\section*{Response of a four-point probe to thickness, spacing and back contact}

A silicon wafer is modelled as a laterally infinite, homogeneous, isotropic ohmic layer of resistivity $\rho$ that fills $0\le z\le t$ and has insulating faces. Four collinear point contacts with equal spacing $s$ touch the face $z=0$. A steady current $I$ enters through the first contact and leaves through the fourth. The inner contacts draw no current, and $V$ is the potential of the second minus that of the third. The reading is $R=V/I$. In the reference state $t=725\,\mu\mathrm{m}$, $s=1\,\mathrm{mm}$, and $\rho$ has the assumed value $10\,\Omega\,\mathrm{cm}$, so the resistances below are those of this model.

\textbf{Question.} Starting each time from the reference state, in which direction and by how much does $R$ change when (a) the resistivity is raised by 10\%, (b) the thickness or the spacing is raised by 1\%, (c) the wafer is thinned to half its thickness, (d) the spacing is doubled, (e) the spacing is halved, (f) the back face is covered with a perfect conductor?

\subsection*{The reading at finite thickness}

Take first a single contact that injects $I$ at the origin, and let $r$ be the lateral distance from it. With the source placed just inside the face, the potential obeys $\nabla^2\phi=-\rho I\,\delta^2(\mathbf r)\,\delta(z)$, with $\partial\phi/\partial z=0$ on both faces. The functions $\cos(m\pi z/t)$ satisfy these boundary conditions, and on the interval $0\le z\le t$
\begin{equation}
\delta(z)=\frac1t\Bigl[1+2\sum_{m\ge1}\cos\frac{m\pi z}{t}\Bigr].
\end{equation}
Each mode therefore requires a solution of $(\nabla_\perp^2-k^2)g=-\delta^2(\mathbf r)$ with $k=m\pi/t$. For $k>0$ the decaying solution is $K_0(kr)/2\pi$, where $K_\nu$ denotes the modified Bessel function of the second kind. For $k=0$ the solution is $-\ln(r/r_0)/2\pi$, with an arbitrary length $r_0$. Hence
\begin{equation}
\phi(r,z)=\frac{\rho I}{2\pi t}\Bigl[-\ln\frac{r}{r_0}+2\sum_{m\ge1}K_0\Bigl(\frac{m\pi r}{t}\Bigr)\cos\frac{m\pi z}{t}\Bigr].
\end{equation}
Each inner contact lies at distance $s$ from one current contact and $2s$ from the other. Superposing source and sink gives $V=2[\phi(s,0)-\phi(2s,0)]$, or, with $u=s/t$,
\begin{equation}
R=\frac{\rho}{\pi t}\Bigl\{\ln2+2\sum_{m\ge1}\bigl[K_0(m\pi u)-K_0(2m\pi u)\bigr]\Bigr\}.
\end{equation}
The subtracted terms cancel the terms of even $m$, which leaves
\begin{equation}\label{eq:reading}
R=\frac{\rho\ln2}{\pi t}\,[1+\varepsilon(u)],\qquad
\varepsilon(u)=\frac{2}{\ln2}\sum_{m\ \mathrm{odd}}K_0(m\pi u).
\end{equation}
Setting $\varepsilon=0$ gives the thin-sheet law. The apparent resistivity inferred from that law, $\rho_{\rm app}=\pi tR/\ln2$, equals $\rho(1+\varepsilon)$. Numerical values below use the first twelve terms of the sum. In the reference state, marked by the subscript 0, $u_0=1.38$, $\varepsilon_0=2.22\%$ and $R_0=31.11\,\Omega$.

\subsection*{Rules for sign and size}

The representation $K_0(x)=\int_0^\infty e^{-x\cosh\theta}\,d\theta$ shows that $K_0$ is positive and decreasing. Thus $\varepsilon$ is positive and decreases with $u$: the thin-sheet law overestimates $\rho$, and a wider probe reads less. Inserting $\cosh\theta\ge1+\theta^2/2$ gives $K_0(x)<\sqrt{\pi/2x}\,e^{-x}$, whose right side is also the leading asymptotic form at large $x$. Bounding the sum by a geometric series,
\begin{equation}\label{eq:bound}
0<\varepsilon(u)<\frac{\sqrt{2/u}}{\ln2}\,\frac{e^{-\pi u}}{1-e^{-2\pi u}}.
\end{equation}
The departure from the thin-sheet law is therefore exponentially small at large $s/t$. Keeping the asymptotic form of the term $m=1$ gives a rule for estimating the effect of multiplying $u$ by a factor $\lambda$:
\begin{equation}\label{eq:rule}
\varepsilon(\lambda u)\approx\varepsilon(u)\,\lambda^{-1/2}\,e^{-(\lambda-1)\pi u}.
\end{equation}

An increase of $t$ lowers the prefactor in Eq.~\eqref{eq:reading} but raises $\varepsilon$, and the method of images decides which effect wins. A contact on a half-space produces the potential $\rho I/2\pi\ell$ at distance $\ell$. Repeated reflection in the two insulating faces places equal sources at $z=2nt$ for all integers $n$. Forming $V$ image by image,
\begin{equation}\label{eq:images}
R=\frac{\rho}{\pi}\sum_{n=-\infty}^{\infty}b(2nt),\qquad
b(y)=\frac{1}{\sqrt{s^2+y^2}}-\frac{1}{\sqrt{4s^2+y^2}}.
\end{equation}
The function $b$ is even and positive, and for $y>0$
\begin{equation}
b'(y)=-y\bigl[(s^2+y^2)^{-3/2}-(4s^2+y^2)^{-3/2}\bigr]<0.
\end{equation}
Hence $R$ falls as $t$ grows, approaching from above the half-space value $\rho/2\pi s$ of the term $n=0$.

\subsection*{The six changes}

\textbf{(a) Higher resistivity.} The correction $\varepsilon$ does not contain $\rho$, so $R$ is proportional to $\rho$. The reading rises by 10\%, to $34.22\,\Omega$, and the relative error of the thin-sheet law stays at 2.22\%.

\textbf{(b) Small changes of thickness or spacing.} By the rules above, either increase lowers the reading. Differentiating Eq.~\eqref{eq:reading} with $K_0'=-K_1$ gives
\begin{equation}
\frac{dR}{R}=-(1-\eta)\frac{dt}{t}-\eta\,\frac{ds}{s},\qquad
\eta=\frac{2\pi u}{(1+\varepsilon)\ln2}\sum_{m\ \mathrm{odd}}mK_1(m\pi u).
\end{equation}
Since $R$ decreases with both lengths, $0<\eta<1$. The thin-sheet law has $\eta=0$ and the half-space has $\eta=1$. The reference state lies close to the thin-sheet law, so thickness should matter more than spacing.

The sum gives $\eta=0.105$. The linear prediction is a fall of 0.895\% for the thicker wafer and of 0.105\% for the wider probe. Equation~\eqref{eq:reading}, evaluated at the changed lengths, gives 0.885\% and 0.102\%.

\textbf{(c) Half the thickness.} The prefactor doubles, while $u$ doubles and $\varepsilon$ shrinks. The ratio
\begin{equation}
\frac{R}{R_0}=2\,\frac{1+\varepsilon(2u_0)}{1+\varepsilon_0}
\end{equation}
must therefore lie between $2/(1+\varepsilon_0)=1.9565$ and 2. Equation~\eqref{eq:rule} predicts that $\varepsilon$ is divided by about 110, which puts the ratio near the lower limit.

The sum gives $\varepsilon(2u_0)=0.0209\%$ and $R/R_0=1.9569$. The reading falls short of doubling because thinning removes nearly all of the excess contained in $R_0$.

\textbf{(d) Double the spacing.} The prefactor is unchanged and $\varepsilon$ shrinks, so the reading falls. Since $\varepsilon$ stays positive, no widening of the probe can lower it by more than $\varepsilon_0/(1+\varepsilon_0)=2.17\%$. The new ratio $s/t$ is that of case (c), so the fall should nearly reach this limit.

The calculated fall is 2.15\%. The reading is half that of case (c), and the two cases have the same apparent resistivity.

\textbf{(e) Half the spacing.} Now $\varepsilon$ grows and the reading rises. With $\lambda=1/2$, Eq.~\eqref{eq:rule} multiplies $\varepsilon$ by $\sqrt2\,e^{\pi u_0/2}$, or about 12.3, which predicts a rise of 24.7\%.

The sum gives $\varepsilon(u_0/2)=27.0\%$, and the relative rise is
\begin{equation}\label{eq:rise}
\frac{R-R_0}{R_0}=\frac{\varepsilon(u_0/2)-\varepsilon_0}{1+\varepsilon_0}=24.3\%.
\end{equation}
Halving the spacing changes the reading more than ten times as much as doubling it.

\textbf{(f) Conducting back face.} Let the conductor make contact without interface resistance, so that $z=t$ is an equipotential. Reflection in that face now reverses the sign of a source, and the image at $z=2nt$ carries the factor $(-1)^n$. Source and sink deliver opposite currents to the conductor, which therefore needs no external connection. The reading becomes
\begin{equation}\label{eq:metal}
R_{\rm m}=\frac{\rho}{\pi}\sum_{n=-\infty}^{\infty}(-1)^n\,b(2nt).
\end{equation}
Because $b$ decreases, the pairs $n=(1,2),(3,4),\dots$ and their mirror images each contribute a negative amount. Thus $R_{\rm m}<\rho/2\pi s$: the reading must fall below the half-space value, which is $0.512\,R_0$.

For the size, write the alternating sum as twice the sum over even $n$ minus the sum over all $n$. By Eq.~\eqref{eq:images} these sums describe layers with insulating faces and thicknesses $2t$ and $t$, so Eq.~\eqref{eq:reading} gives
\begin{equation}
R_{\rm m}=2R(2t)-R(t)=\frac{\rho\ln2}{\pi t}\,\bigl[\varepsilon(u/2)-\varepsilon(u)\bigr].
\end{equation}
The ratio $R_{\rm m}/R_0$ is the expression already evaluated in Eq.~\eqref{eq:rise}. The reading drops to $7.55\,\Omega$, a fall of 75.7\%. The thin-sheet term has cancelled, so by Eq.~\eqref{eq:bound} the whole reading is now exponentially small at large $s/t$. Doubling the spacing on this wafer lowers $R_{\rm m}$ by 91.1\%, against 2.15\% with the insulating back face.

The plot below shows the reading on a logarithmic scale against the spacing for both back faces, with $t=725\,\mu\mathrm{m}$ and $\rho=10\,\Omega\,\mathrm{cm}$ held fixed. At small spacing the back face matters little, and the two readings approach the half-space value $\rho/2\pi s$ from opposite sides. As the probe widens, $R$ levels off at the thin-sheet value of $30.43\,\Omega$, which it has nearly reached in the reference state, while $R_{\rm m}$ keeps falling almost exponentially.

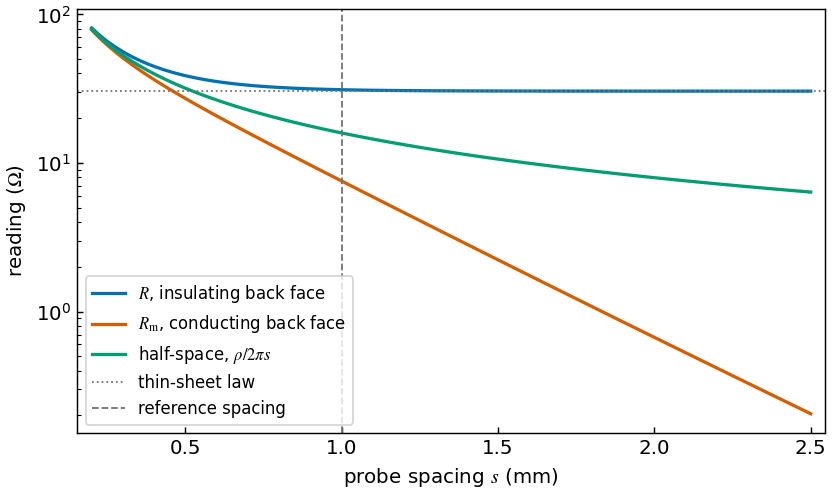

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $R$ ($\Omega$) & $R/R_0$ & $\rho_{\rm app}/\rho$\\
\hline
Reference state & 31.11 & 1 & 1.0222\\
(a) $\rho$ raised by 10\% & 34.22 & 1.1000 & 1.0222\\
(b) $t$ raised by 1\% & 30.83 & 0.9911 & 1.0233\\
(b) $s$ raised by 1\% & 31.08 & 0.9990 & 1.0212\\
(c) $t$ halved & 60.88 & 1.9569 & 1.0002\\
(d) $s$ doubled & 30.44 & 0.9785 & 1.0002\\
(e) $s$ halved & 38.66 & 1.2427 & 1.2703\\
(f) conducting back face & 7.55 & 0.2427 & 0.2481\\
\hline
\end{tabular}
\end{center}